# Steady cluster spectrum with a monomer source

## Statement

Silicon monomers are produced in a uniform gas at the rate $S$ per volume and time. Clusters join irreversibly on collision, with a kernel $K$ that is the same for every pair of sizes. There is no evaporation, wall loss or dilution, so material leaves the population only by growing to infinite size. Let $n_k$ be the number density of clusters of $k$ atoms, monomers included, and $N=\sum_{k\ge1}n_k$. In the steady state

$$N_\infty=\sqrt{2\,\frac{S}{K}},\qquad n_k=N_\infty\,\frac{1}{4^k(2k-1)}\binom{2k}{k},$$

and for large $k$

$$n_k\simeq\sqrt{\frac{S}{2\pi K}}\;k^{-3/2}.$$

**Convention for $K$.** Collisions between unlike sizes $i$ and $j$ occur at the rate $Kn_in_j$ per volume, those within one size $i$ at the rate $\tfrac12Kn_i^2$. The balance for each size is therefore

$$\frac{dn_k}{dt}=S\,\delta_{k1}+\frac K2\sum_{i+j=k}n_in_j-K\,n_kN .\tag{1}$$

**Two-class model.** Two densities suffice for the total number: the monomers $n_1$ and all larger clusters together, $L=N-n_1$. Their equations are closed, and their steady state is

$$n_1=L=\sqrt{\frac12\,\frac{S}{K}} .$$

Half of all particles are monomers, and the sum $n_1+L$ equals $N_\infty$. Splitting $L$ into the sizes two, three and four and a remainder gives a five-class model that is closed as well and shows the start of the spectrum.

## Numbers for a model reactor

The model reactor has an assumed source $S=$ 10¹⁰ cm$^{-3}$ s$^{-1}$ and an assumed kernel $K=$ 10⁻⁹ cm$^3$ s$^{-1}$. The results below belong to this model. The total density is $N_\infty=$ 4.47 × 10⁹ cm$^{-3}$, of which the monomers and the larger clusters contribute 2.24 × 10⁹ cm$^{-3}$ each.

The table sets the exact densities beside the power law. Its first four rows are the resolved sizes of the five-class model; the last row comes from the general formula.

| $k$ | $n_k/N_\infty$ | exact $n_k$ (cm$^{-3}$) | power law (cm$^{-3}$) | exact / power law |
|---|---|---|---|---|
| 1 | 0.500 | 2.24 × 10⁹ | 1.26 × 10⁹ | 1.77 |
| 2 | 0.125 | 5.59 × 10⁸ | 4.46 × 10⁸ | 1.25 |
| 3 | 0.0625 | 2.80 × 10⁸ | 2.43 × 10⁸ | 1.15 |
| 4 | 0.0391 | 1.75 × 10⁸ | 1.58 × 10⁸ | 1.11 |
| 100 | 2.83 × 10⁻⁴ | 1.27 × 10⁶ | 1.26 × 10⁶ | 1.00 |

The remainder, all clusters of five or more atoms, has the density 1.22 × 10⁹ cm$^{-3}$. The small model thus gives the total and the first four densities exactly, while the power law describes the limit of large $k$.

## Proof for the two-class model

Three kinds of collision change the two densities:

- Two monomers form a larger cluster. This happens at the rate $\tfrac12Kn_1^2$, removes two monomers and adds one to $L$.
- A monomer joins a larger cluster. This happens at the rate $Kn_1L$, removes one monomer and leaves $L$ unchanged.
- Two larger clusters join. This happens at the rate $\tfrac12KL^2$ and lowers $L$ by one.

Hence

$$\frac{dn_1}{dt}=S-Kn_1(n_1+L),\qquad \frac{dL}{dt}=\frac K2\left(n_1^2-L^2\right).$$

In the steady state the second equation requires $n_1=L$, since neither density is negative. The first then reads $n_1^2=\frac12\,\frac{S}{K}$, which gives $n_1=\sqrt{\frac12\,\frac{S}{K}}$ and $N_\infty=2n_1=\sqrt{2\,\frac{S}{K}}$.

The sum of the two equations is

$$\frac{dN}{dt}=S-\frac K2N^2 .\tag{2}$$

A source event adds one particle and a collision removes one, whatever the sizes. Since $K$ is the same for every pair, the total collision rate is $\tfrac12KN^2$, so the total can be found without the spectrum.

## Proof for the five-class model

With $N=N_\infty$ known, the steady form of equation (1) yields the sizes one after another. For $k=1$ it gives $n_1=S/(KN_\infty)=N_\infty/2$. For $k\ge2$ it gives

$$n_k=\frac{1}{2N_\infty}\sum_{i=1}^{k-1}n_in_{k-i}.\tag{3}$$

Therefore

$$n_2=\frac{n_1^2}{2N_\infty}=\frac{N_\infty}{8},\qquad
n_3=\frac{n_1n_2}{N_\infty}=\frac{N_\infty}{16},\qquad
n_4=\frac{2n_1n_3+n_2^2}{2N_\infty}=\frac{5N_\infty}{128}.$$

The remainder is $R_4=N_\infty-n_1-n_2-n_3-n_4=$ 0.273 $N_\infty$. It also satisfies its own balance. Its number rises when two resolved clusters form one of at least five atoms, and falls when two members of the remainder join:

$$R_4^2=\sum_{\substack{i,j\le4\\ i+j>4}}n_in_j .$$

Inserting the four densities makes both sides equal to 0.0748 $N_\infty^2$.

## Proof of the general spectrum

Define $G(z)=\sum_{k\ge1}n_kz^k$ for $|z|<1$. Multiplying the steady form of equation (1) by $z^k$ and summing turns the convolution into a square:

$$0=Sz+\frac K2G^2-KN_\infty G .$$

Since $2\,\frac{S}{K}=N_\infty^2$, this is $(N_\infty-G)^2=N_\infty^2(1-z)$. The condition $G(0)=0$ selects the root

$$G(z)=N_\infty\left(1-\sqrt{1-z}\right).$$

The binomial series of the square root gives the exact $n_k$ of the statement. At $z=1$ the sum is $N_\infty$, as required.

**Tail.** Stirling's formula gives $\binom{2k}{k}4^{-k}\simeq1/\sqrt{\pi k}$ for large $k$. Division by $2k-1\simeq2k$ leads to

$$n_k\simeq\frac{N_\infty}{2\sqrt\pi}\,k^{-3/2}=\sqrt{\frac{S}{2\pi K}}\;k^{-3/2}.$$

**Approach to the power law.** Let $q_k=k^{3/2}n_k$. The exact spectrum has $n_{k+1}/n_k=(2k-1)/(2k+2)$, so

$$\left(\frac{q_{k+1}}{q_k}\right)^2=\left(1-\frac1{2k}\right)^2\left(1+\frac1k\right)=1-\frac{3}{4k^2}+\frac{1}{4k^3}<1 .$$

The sequence $q_k$ falls towards its limit $\sqrt{S/(2\pi K)}$, and every exact density lies above the power law. Taking logarithms gives $\ln(q_{j+1}/q_j)=-3/(8j^2)+O(j^{-3})$. Summation over $j\ge k$ then shows that the ratio of exact density to power law is $1+3/(8k)+O(k^{-2})$.

## Flow of atoms through the spectrum

Multiply the steady form of equation (1) by $k$ and sum up to a size $M$. The gain terms cancel against part of the loss terms, and what remains is

$$S=K\sum_{i=1}^{M}i\,n_i\sum_{j>M-i}n_j .$$

The right side is the rate at which atoms pass from clusters of at most $M$ atoms to larger ones. It equals $S$ for every $M$, so the steady spectrum carries a constant flow of atoms towards infinite size. The number of particles is finite, but the number of atoms $\sum_k kn_k$ diverges, because its terms fall as $k^{-1/2}$.

## Time to reach the steady state

A gas parcel enters the reactor without monomers or clusters at $t=0$ and receives monomers at the constant rate $S$. With

$$\tau=\sqrt{\frac{2}{KS}},\qquad x=\frac t\tau,$$

equation (2) has the solution $N=N_\infty\tanh x$. For the whole spectrum, let $G(z,t)$ be the generating function at time $t$ and put $N-G=N_\infty d$. Equations (1) and (2) combine to

$$\frac{\partial d}{\partial x}=1-z-d^2,\qquad d=0\ \text{at}\ x=0,$$

which is solved by $d=\sqrt{1-z}\,\tanh\!\left(x\sqrt{1-z}\right)$. Thus

$$G(z,t)=N_\infty\left[\tanh x-\sqrt{1-z}\,\tanh\!\left(x\sqrt{1-z}\right)\right].$$

The coefficient of $z$ is the monomer density,

$$n_1(t)=\frac{N_\infty}{2}\left(\tanh x+\frac{x}{\cosh^2x}\right).$$

For $|z|\le r<1$ the real part of $\sqrt{1-z}$ is at least $\sqrt{1-r}$. Both hyperbolic tangents therefore tend to 1 uniformly as $x\to\infty$, and by Cauchy's coefficient formula each $n_k(t)$ tends to its steady value.

The plot below shows $N$, $n_1$ and $n_4$, each divided by its own steady value, against time for the model reactor with $S=$ 10¹⁰ cm$^{-3}$ s$^{-1}$ and $K=$ 10⁻⁹ cm$^3$ s$^{-1}$. The total rises to its steady value from below, whereas the monomers and the clusters of four atoms overshoot theirs and then return. The clusters of four atoms settle later than the monomers.

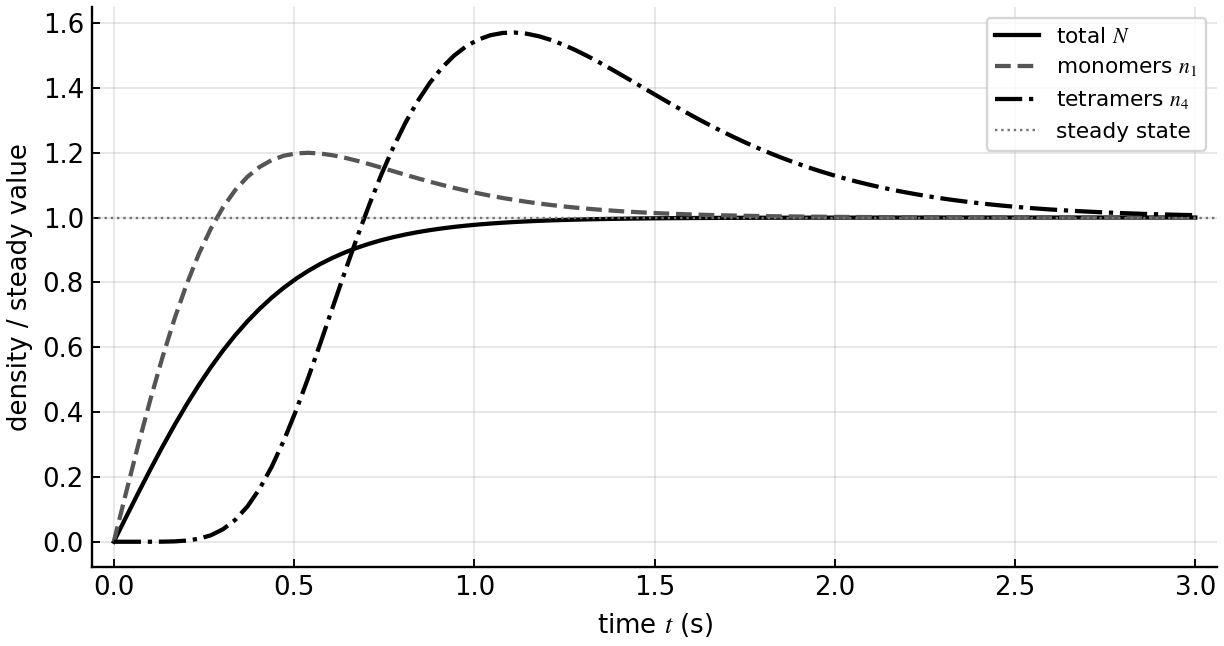

For the assumed $S$ and $K$, $\tau=$ 0.447 s. A residence time of 3 s corresponds to $x=$ 6.71. At that time:

- $N$ lies below its steady value by the fraction 3.0 × 10⁻⁶.
- $n_1$ lies above its steady value by the fraction 3.7 × 10⁻⁵.
- $n_4$ lies above its steady value by the fraction 0.0072.

The parcel then holds $St$ silicon atoms per volume, all in clusters of finite size. The mean number of atoms per particle is

$$\frac{St}{N}=x\coth x,$$

which is 6.71 here. This mean continues to rise with residence time while the total number and the density of each fixed size approach constants.

**Scaling.** Multiplying $S$ by 4 at fixed $K$ doubles $N_\infty$ and every steady $n_k$, and halves $\tau$. Multiplying $K$ by 4 at fixed $S$ halves all three. The fractions $n_k/N_\infty$ depend on neither parameter.